Bulk modulus and its pressure derivative from the free energy

Premises and conventions

A fixed amount of a homogeneous crystal is held at a fixed temperature T under hydrostatic pressure P. Its Helmholtz free energy is F(V,T), where V is the volume. A prime on F denotes a derivative with respect to V at fixed T, so that F″ = (∂²F/∂V²)_T. A prime on the bulk modulus K denotes a derivative with respect to P at fixed T, so that K′ = (∂K/∂P)_T.

Three premises are used.

(a) The process is reversible and hydrostatic, so that dF = −S dT − P dV, with S the entropy.

(b) There is a volume V₀ at which the pressure vanishes, so that F′(V₀) = 0. The subscript 0 marks quantities taken at V₀.

(c) In an interval around V₀, F is four times continuously differentiable in V, and F″ > 0.

The quantities V₀, K₀ and K₀′ belong to the chosen isotherm and may depend on T.

Pressure and bulk modulus

At fixed T, premise (a) gives

P = −F′.   (1)

The isothermal bulk modulus is defined as K = −V (∂P/∂V)_T. Differentiating (1) gives ∂P/∂V = −F″, and therefore

K = V F″.   (2)

Since V > 0 and F″ > 0, K is positive and P falls strictly as V grows. Each pressure on the interval thus belongs to one volume, and K may be regarded as a function of P along the isotherm.

The pressure derivative

By the chain rule, K′ = (∂K/∂V)/(∂P/∂V). The product rule applied to (2) gives the numerator F″ + V F‴. The denominator is −F″, which does not vanish. Hence

K′ = −1 − V F‴/F″.   (3)

At V₀, equations (2) and (3) can be solved for the derivatives of the free energy:

F″(V₀) = K₀/V₀,   F‴(V₀) = −(K₀′ + 1) K₀/V₀².   (4)

The curvature of the free energy at V₀ fixes K₀, and the third derivative then fixes K₀′.

Expansion in the relative compression

Let s = 1 − V/V₀, which is positive in compression. Then V − V₀ = −V₀ s. Taylor's theorem about V₀, with F′(V₀) = 0, gives

F = F₀ + ½ F″(V₀) V₀² s² − (1/6) F‴(V₀) V₀³ s³ + O(s⁴).

Inserting (4) turns this into

F = F₀ + V₀ K₀ [ ½ s² + (1/6)(K₀′ + 1) s³ ] + O(s⁴).   (5)

The pressure follows from its own Taylor expansion. Because dV = −V₀ ds,

dP/ds = −V₀ ∂P/∂V = V₀ K/V = K/(1 − s).

A second differentiation, with dK/ds = K′ dP/ds = K′K/(1 − s), gives

d²P/ds² = K′K/(1 − s)² + K/(1 − s)² = K(K′ + 1)/(1 − s)².

At s = 0 the pressure is zero, its first derivative is K₀ and its second derivative is K₀(K₀′ + 1). Therefore

P = K₀ s + ½ K₀(K₀′ + 1) s² + O(s³).   (6)

Expansion in the logarithmic compression

Let u = ln(V₀/V), which is also positive in compression. Since du = −dV/V, the derivative d/du equals −V ∂/∂V, and

dP/du = K,   d²P/du² = K′ dP/du = K′K.

Evaluation at u = 0 gives

P = K₀ u + ½ K₀ K₀′ u² + O(u³).   (7)

Equations (6) and (7) agree to second order. The definitions give s = 1 − e^(−u) = u − ½u² + O(u³), and substitution in (6) yields

K₀(u − ½u²) + ½K₀(K₀′ + 1)u² = K₀ u + ½K₀K₀′ u².

The term +1 in (6) thus comes from the choice of strain variable.

The free energy in terms of u follows from dF = −P dV = P V du, with V = V₀ e^(−u). To second order,

P e^(−u) = K₀ [ u + (½K₀′ − 1) u² ],

and integration from 0 to u gives

F = F₀ + V₀ K₀ [ ½ u² + (1/6)(K₀′ − 2) u³ ] + O(u⁴).   (8)

Reading the parameters from a free-energy expansion

Suppose the free energy is known as F = F₀ + V₀(a₂ s² + a₃ s³) + O(s⁴). Comparison with (5) gives a₂ = ½K₀ and a₃ = K₀(K₀′ + 1)/6, so that

K₀ = 2a₂,   K₀′ = 3a₃/a₂ − 1.   (9)

If it is known instead as F = F₀ + V₀(b₂ u² + b₃ u³) + O(u⁴), comparison with (8) gives

K₀ = 2b₂,   K₀′ = 3b₃/b₂ + 2.   (10)

A vanishing cubic coefficient therefore means K₀′ = −1 when the variable is s, and K₀′ = 2 when the variable is u. A cubic coefficient has to be quoted together with its strain variable.

The next order

Let K″ = (∂²K/∂P²)_T. Differentiating d²P/du² = K′K once more, with dK′/du = K″K, gives

d³P/du³ = K(K′² + K K″).

In the same way, differentiating K(K′ + 1)/(1 − s)² gives

d³P/ds³ = K [ (K′ + 1)(K′ + 2) + K K″ ]/(1 − s)³.

The cubic terms missing from (6) and (7) are one sixth of these derivatives at V₀, times s³ and u³. They contain K₀″, which K₀ and K₀′ do not determine. A further premise is needed to go beyond second order.

A closed model for comparison

Take as that further premise that K′ keeps the value K₀′ > 0 along the isotherm. Then K = K₀ + K₀′P, and dP/du = K becomes a linear differential equation with P = 0 at u = 0. Its solution is the Murnaghan equation,

P = (K₀/K₀′)(e^(K₀′u) − 1) = (K₀/K₀′)[ (V₀/V)^(K₀′) − 1 ].   (11)

For K₀′ ≠ 1, integrating −P from V₀ to V gives the free energy

F = F₀ + (K₀V/K₀′)[ (V₀/V)^(K₀′)/(K₀′ − 1) + 1 ] − K₀V₀/(K₀′ − 1).

Its derivatives are F″ = (K₀/V)(V₀/V)^(K₀′) and F‴ = −(K₀′ + 1)F″/V. Equation (3) then returns K′ = K₀′ at every volume, as the premise demands.

The truncated forms can now be ordered. Let P_s be the first two terms of (6), P_u the first two terms of (7), and P_M the pressure (11), all at the same volume V < V₀.

First, the exponential series in (11) has positive terms for u > 0, and its first two terms beyond the constant reproduce P_u. Hence P_u < P_M.

Second, u = −ln(1 − s) = s + ½s² + (1/3)s³ + … has positive terms for 0 < s < 1, so u > s + ½s² and u² > s². Hence

P_u = K₀(u + ½K₀′u²) > K₀(s + ½s² + ½K₀′s²) = P_s.

Together,

P_s < P_u < P_M.   (12)

All three pressures increase with compression. To reach a prescribed positive pressure, P_s therefore needs the largest compression and P_M the smallest.

Volume at a given pressure

Write p = P/K₀, with p > 0 and K₀′ > 0. Setting the first two terms of (6) equal to P gives ½(K₀′ + 1)s² + s − p = 0. The root that vanishes with p is

s = [ √(1 + 2(K₀′ + 1)p) − 1 ]/(K₀′ + 1).   (13)

Equation (7) gives in the same way

u = [ √(1 + 2K₀′p) − 1 ]/K₀′,   V/V₀ = e^(−u).   (14)

Equation (11) gives

V/V₀ = (1 + K₀′p)^(−1/K₀′).   (15)

The bulk modulus at that pressure follows from K = (1 − s) dP/ds = dP/du. It is K₀(1 − s)[1 + (K₀′ + 1)s] for the truncated form in s, K₀(1 + K₀′u) for the truncated form in u, and K₀ + K₀′P for the closed model.

Numerical illustration: silicon at 5 GPa

Silicon in the diamond structure is cubic. An equal small strain ε along the three cube axes produces the normal stress (C₁₁ + 2C₁₂)ε = −P and the relative volume change 3ε, so that

K₀ = (C₁₁ + 2C₁₂)/3.

The compiled values are C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018, temperature not stated). They are assumed here to be isothermal constants at zero pressure and at the temperature of the isotherm. They give K₀ = 97.84 GPa. The pressure derivative is an assumed parameter, K₀′ = 4.2. The results below are those of this model of silicon.

The pressure ratio is p = 0.05110. Equation (13) gives s = 0.04568, and equation (14) gives u = 0.04655. Substitution back into the two series splits the pressure as follows.

Series in s: linear term 4.469 GPa, quadratic term 0.531 GPa.
Series in u: linear term 4.555 GPa, quadratic term 0.445 GPa.

The volumes and bulk moduli at 5 GPa are:

Second order in s: V/V₀ = 0.95432, K = 115.5 GPa.
Second order in u: V/V₀ = 0.95451, K = 117.0 GPa.
Constant K′: V/V₀ = 0.95476, K = 118.8 GPa.

The volumes follow the order required by (12): the series in s gives the smallest volume and the constant-K′ model the largest. With the linear term alone, the series in s would give V/V₀ = 1 − p = 0.94890, which is smaller than all three. The positive quadratic term reduces the compression needed to reach 5 GPa.

The plot below shows the bulk modulus of this model of silicon against pressure for the two truncated forms and the constant-K′ model, with K₀ = 97.84 GPa and K₀′ = 4.2 held fixed. The three curves leave zero pressure with the same value and the same slope, then separate as the pressure rises. The constant-K′ model gives the largest bulk modulus and the series in s the smallest.

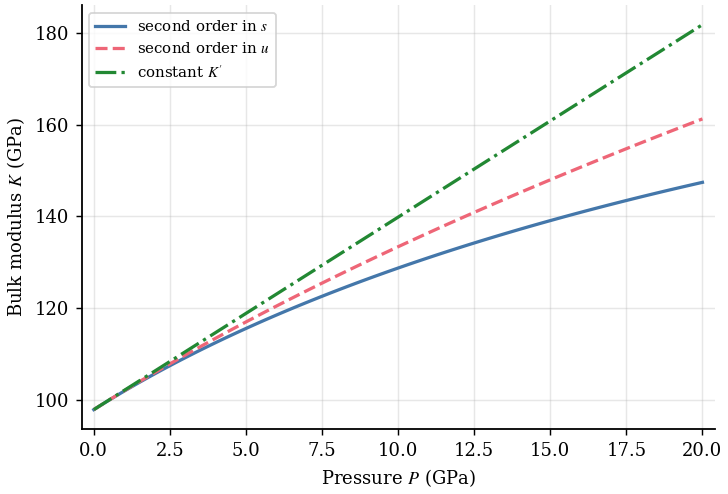

